Dear Marta,

Your memory macro carries $S$ spare elements, and its defects come in clusters. The probability that it can be repaired is

$$
Y_S=\sum_{k=0}^{S}\frac{\Gamma(a+k)}{k!\,\Gamma(a)}\left(\frac{m}{a}\right)^{k}\left(1+\frac{m}{a}\right)^{-a-k},
$$

where $m$ is the mean number of defects per macro and $a$ is the cluster parameter. I derive this from four premises, recast it as a single integral, and then work out what an extra spare is worth and what clustering does to the yield.

## 1. Premises and notation

Let $K$ be the number of defects in a macro chosen at random. Throughout, $m>0$, $a>0$, and $S$ is a whole number, zero included.

1. **Each macro has its own defect intensity.** Call it $\Lambda$. Given $\Lambda=\lambda$, the count $K$ is Poisson distributed with mean $\lambda$:
$$
\Pr(K=k\mid\lambda)=\frac{e^{-\lambda}\lambda^k}{k!},\qquad k=0,1,2,\dots
$$

2. **The intensity varies from macro to macro by a gamma law** with shape $a$ and scale $m/a$. Its density for $\lambda>0$ is
$$
g(\lambda)=\frac{1}{\Gamma(a)}\left(\frac{a}{m}\right)^{a}\lambda^{a-1}e^{-a\lambda/m}.
$$

3. **Every defect uses up one spare of its own.** The spares are interchangeable, so any of them can replace any failing element, and all $S$ of them are good. Two defects never share a spare.

4. **Test and repair are perfect.** Every defect is found, the repair adds no fault, and the macro is lost for no other reason.

Premises 3 and 4 turn repairability into a statement about a count. If $K\le S$, each defect can be given its own good spare and the macro works. If $K>S$, at least one defect is left without a spare and the macro fails. Hence

$$
Y_S=\Pr(K\le S)=\sum_{k=0}^{S}P_k,\qquad P_k=\Pr(K=k).
$$

The positions of the defects have dropped out, and what remains is to find $P_k$.

## 2. What the two parameters mean

The integral that defines the gamma function, after a change of scale, reads

$$
\int_0^\infty \lambda^{s-1}e^{-b\lambda}\,d\lambda=\frac{\Gamma(s)}{b^{s}},\qquad s>0,\ b>0.
$$

With $b=a/m$ and $s=a+1$ or $s=a+2$, it gives the first two moments of the intensity:

$$
\langle\Lambda\rangle=\frac{m}{a}\,\frac{\Gamma(a+1)}{\Gamma(a)}=m,\qquad
\langle\Lambda^2\rangle=\left(\frac{m}{a}\right)^2\frac{\Gamma(a+2)}{\Gamma(a)}=m^2\left(1+\frac1a\right).
$$

A Poisson variable of mean $\lambda$ has $\langle K\rangle=\lambda$ and $\langle K(K-1)\rangle=\lambda^2$. Averaging these over $\Lambda$ gives $\langle K\rangle=m$ and $\langle K(K-1)\rangle=m^2(1+1/a)$. The variance of the count is therefore

$$
V=\langle K(K-1)\rangle+\langle K\rangle-\langle K\rangle^2=m+\frac{m^2}{a}.
$$

The first term is the Poisson scatter within macros of equal intensity. The second is the scatter of the intensity itself. A small $a$ thus means strong clustering. Solving for $a$ gives

$$
a=\frac{m^2}{V-m},
$$

so the mean and variance of the defect counts fix both parameters, provided the counts obey premises 1 and 2.

## 3. The distribution of the defect count

By the law of total probability, I average the Poisson probability over the gamma density:

$$
P_k=\int_0^\infty\frac{e^{-\lambda}\lambda^k}{k!}\,g(\lambda)\,d\lambda
=\frac{1}{k!\,\Gamma(a)}\left(\frac{a}{m}\right)^{a}\int_0^\infty\lambda^{a+k-1}e^{-(1+a/m)\lambda}\,d\lambda .
$$

The two exponentials have merged into one, and so have the two powers of $\lambda$. The gamma integral of Section 2 applies with $s=a+k$ and $b=1+a/m$:

$$
P_k=\frac{\Gamma(a+k)}{k!\,\Gamma(a)}\,\frac{(a/m)^a}{(1+a/m)^{a+k}} .
$$

Now multiply the numerator and denominator of the last fraction by $(m/a)^{a+k}$. The numerator becomes $(m/a)^k$. The denominator becomes $(m/a+1)^{a+k}$. Therefore

$$
P_k=\frac{\Gamma(a+k)}{k!\,\Gamma(a)}\left(\frac{m}{a}\right)^{k}\left(1+\frac{m}{a}\right)^{-a-k}.
$$

This is the negative binomial distribution. Summing it from $k=0$ to $k=S$ gives the yield stated at the start of this letter.

A shorter notation helps from here on. Define

$$
p=\frac{a}{a+m},\qquad q=1-p=\frac{m}{a+m},\qquad c_k=\frac{\Gamma(a+k)}{k!\,\Gamma(a)} .
$$

Since $1+m/a=1/p$ and $m/a=q/p$, the probability becomes

$$
P_k=c_k\,p^{a}q^{k}.
$$

The binomial series $\sum_{k\ge0}c_kq^k=(1-q)^{-a}$ converges because $0<q<1$. It equals $p^{-a}$, so the $P_k$ sum to 1, as probabilities must.

## 4. A recursion for the terms

The rule $\Gamma(x+1)=x\,\Gamma(x)$ gives

$$
(k+1)\,c_{k+1}=(a+k)\,c_k .
$$

The terms of the yield can therefore be built one after another, without evaluating a gamma function:

$$
P_0=\left(1+\frac{m}{a}\right)^{-a},\qquad
P_{k+1}=P_k\,\frac{a+k}{k+1}\,\frac{m}{a+m}.
$$

The case $a=1$ can be summed by hand. There $c_k=1$ for every $k$, so the yield is a finite geometric sum:

$$
Y_S=p\sum_{k=0}^{S}q^k=1-q^{S+1}=1-\left(\frac{m}{1+m}\right)^{S+1}\qquad(a=1).
$$

You can use this as a check on a spreadsheet before you enter another value of $a$.

## 5. The yield as one integral

The sum also has a closed form, which I obtain by differentiating with respect to $p$ at fixed $a$ and $S$. Because $q=1-p$,

$$
\frac{d}{dp}\left(p^aq^k\right)=a\,p^{a-1}q^k-k\,p^aq^{k-1}.
$$

In the second term I write $p^a=p^{a-1}(1-q)$ and collect the powers of $q$:

$$
\frac{d}{dp}\left(p^aq^k\right)=p^{a-1}\left[(a+k)\,q^k-k\,q^{k-1}\right].
$$

Multiply by $c_k$ and set $u_k=k\,c_k\,q^{k-1}$. The recursion for $c_k$ turns $(a+k)c_kq^k$ into $(k+1)c_{k+1}q^k=u_{k+1}$. The sum over $k$ then telescopes, and $u_0=0$:

$$
\frac{dY_S}{dp}=p^{a-1}\sum_{k=0}^{S}(u_{k+1}-u_k)=p^{a-1}u_{S+1}=(S+1)\,c_{S+1}\,p^{a-1}q^{S}.
$$

The prefactor is the reciprocal of a beta function:

$$
(S+1)\,c_{S+1}=\frac{\Gamma(a+S+1)}{\Gamma(a)\,\Gamma(S+1)}=\frac{1}{B(a,S+1)} .
$$

As $p\to0$, every term $c_kp^aq^k$ of the finite sum vanishes, because $a>0$. Integration from zero therefore needs no added constant:

$$
Y_S=\frac{1}{B(a,S+1)}\int_0^{a/(a+m)}t^{a-1}(1-t)^{S}\,dt .
$$

This is the regularised incomplete beta function. It equals the sum for every $m>0$, $a>0$ and whole $S\ge0$.

## 6. One more spare, or fewer defects

Suppose you may either add a spare or lower the defect mean. The spare brings

$$
Y_{S+1}-Y_S=P_{S+1}.
$$

For the other choice I keep $a$ fixed and vary $m$. From $p=a/(a+m)$ follows $dp/dm=-a/(a+m)^2=-p^2/a$. With the derivative from Section 5,

$$
\frac{\partial Y_S}{\partial m}=-\frac{p^2}{a}\,(S+1)\,c_{S+1}\,p^{a-1}q^S
=-\frac{p}{a\,q}\,(S+1)\,P_{S+1}.
$$

Because $p/q=a/m$, this simplifies to

$$
\frac{\partial Y_S}{\partial m}=-\frac{S+1}{m}\,P_{S+1}.
$$

The derivative is negative, so more defects at the same $a$ mean a lower yield. If the mean falls from $m$ to $m(1-\delta)$, the gain to first order in $\delta$ is $\delta\,(S+1)\,P_{S+1}$. Setting this equal to the gain from one spare gives

$$
\delta=\frac{1}{S+1}.
$$

In this linear estimate, one further spare is worth a relative reduction of the defect mean by $1/(S+1)$. The cluster parameter has cancelled from the exchange rate, although it still sets the size of both gains through $P_{S+1}$.

## 7. Bounds on the loss for strong clustering

The lost fraction is $1-Y_S=\sum_{k>S}P_k$. For $0<a<1$ it can be enclosed between two simple expressions. The ratio of successive terms is

$$
\frac{P_{k+1}}{P_k}=q\,\frac{a+k}{k+1}=q\left(1-\frac{1-a}{k+1}\right).
$$

For $a<1$ this ratio rises with $k$ and stays below $q$. At $k=S+1$, the first ratio within the lost tail, it equals

$$
\rho=q\,\frac{a+S+1}{S+2}.
$$

All later ratios lie between $\rho$ and $q$. Comparing the tail with two geometric series that start from the same term $P_{S+1}$ gives

$$
\frac{P_{S+1}}{1-\rho}<1-Y_S<\frac{P_{S+1}}{1-q}\qquad(0<a<1).
$$

One further step of the recursion, to $P_{S+1}$, thus gives a check on the sum. If $1-Y_S$ falls outside these limits, there is an error in the arithmetic.

## 8. Clustered and unclustered defects at equal mean

As $a\to\infty$ with $m$ fixed, the clustering disappears. To see this, write the product in $c_k$ explicitly:

$$
P_k=\frac{m^k}{k!}\left[\prod_{j=0}^{k-1}\left(1+\frac{j}{a}\right)\right]\left(1+\frac{m}{a}\right)^{-a-k}\;\longrightarrow\;\pi_k=\frac{e^{-m}m^k}{k!}.
$$

The finite product tends to 1 and the last factor tends to $e^{-m}$. The yield tends to the Poisson sum $\sum_{k\le S}\pi_k$.

Now let $a$ be finite and compare the two yields at the same mean through the difference

$$
D_S=\sum_{k=0}^{S}(P_k-\pi_k).
$$

**Without spares, clustering helps.** For $x>0$ we have $\ln(1+x)<x$. With $x=m/a$ this gives $a\ln(1+m/a)<m$, hence $P_0>e^{-m}$ and $D_0>0$.

**With enough spares, clustering hurts.** Consider the ratio $r_k=P_k/\pi_k$. Since $\pi_{k+1}/\pi_k=m/(k+1)$, the recursion of Section 4 gives

$$
\frac{r_{k+1}}{r_k}=\frac{a+k}{a+m}.
$$

This is below 1 for $k<m$ and above 1 for $k>m$. So $r_k$ first falls and then rises, and it grows without bound because its step factor does. It starts above 1, since $P_0>\pi_0$. It must also drop below 1 somewhere, for otherwise the $P_k$ would sum to more than the $\pi_k$, while both sums are 1.

The differences $P_k-\pi_k$ are therefore positive for an initial run of $k$, not positive for a middle run, and positive from there on. Follow $D_S$ through the three runs:

- In the first run it starts positive and increases.
- In the last run it increases towards its limit, which is zero, so it is negative there. It is negative at the end of the middle run as well, because the terms still to come are all positive and must bring it to zero.
- In the middle run it never increases, so it passes from positive to negative once.

At equal mean, then, clustering raises the yield when spares are few and lowers it when they are many, with a single changeover. 

## 9. Your embedded DRAM macro in early ramp

Take a model macro with an assumed mean of $m=$ 10 defects, an assumed cluster parameter $a=$ 0.8, and $S=$ 16 spares. The ingredients are:

- $m/a=$ 12.5 and $q=m/(a+m)=$ 0.9259
- $P_0=(1+m/a)^{-a}=$ 0.1247
- standard deviation of the count, $\sqrt{m+m^2/a}=$ 11.6

Running the recursion from $P_0$ up to $k=S$ and adding the terms gives the repairable yield

$Y_S=$ **0.7985**.

The lost fraction is 0.2015. The bounds of Section 7 place it between 0.1937 and 0.2206, and it does lie there.

The comparison with unclustered defects of the same mean is:

| Number of spares | Yield, clustered | Yield, Poisson |
|---|---|---|
| 0 | 0.125 | 4.54 × 10⁻⁵ |
| 16 | 0.799 | 0.973 |

The two rows lie on opposite sides of the changeover. With no spares the clustered macro has the higher yield, and with the full set it has the lower one. The mean number of defects is smaller than the number of spares, yet in this model a fraction 0.206 of the macros has an intensity $\Lambda$ greater than $S$. Such a macro expects more defects than it has spares.

The single changeover derived in Section 8 shows up when both yields are plotted against the number of spares, with $m=$ 10 and, for the clustered defects, $a=$ 0.8 held fixed. The clustered yield is the higher one when spares are few and the lower one when they are many, and the curves cross once, to the left of the marked $S=$ 16. Only whole values of $S$ have a meaning here; between them the curves merely guide the eye.

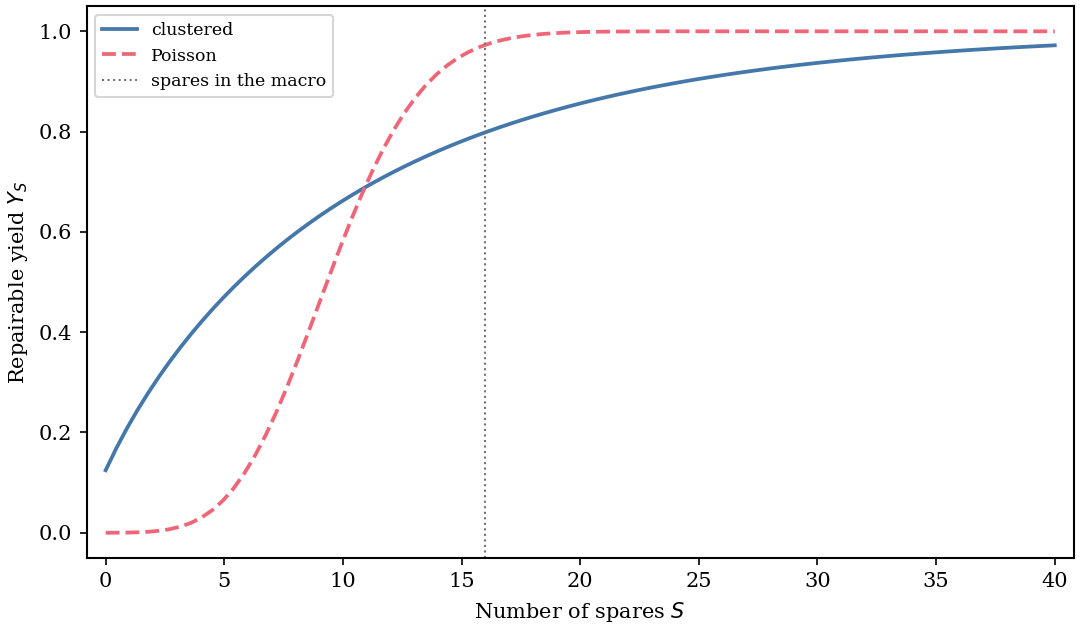

One further spare would raise the yield by $P_{S+1}=$ 0.0163. By the linear estimate of Section 6, the same gain calls for lowering the defect mean by $m/(S+1)=$ 0.588 at fixed $a$. Evaluating the full sum at that lower mean gives a gain of 0.0166.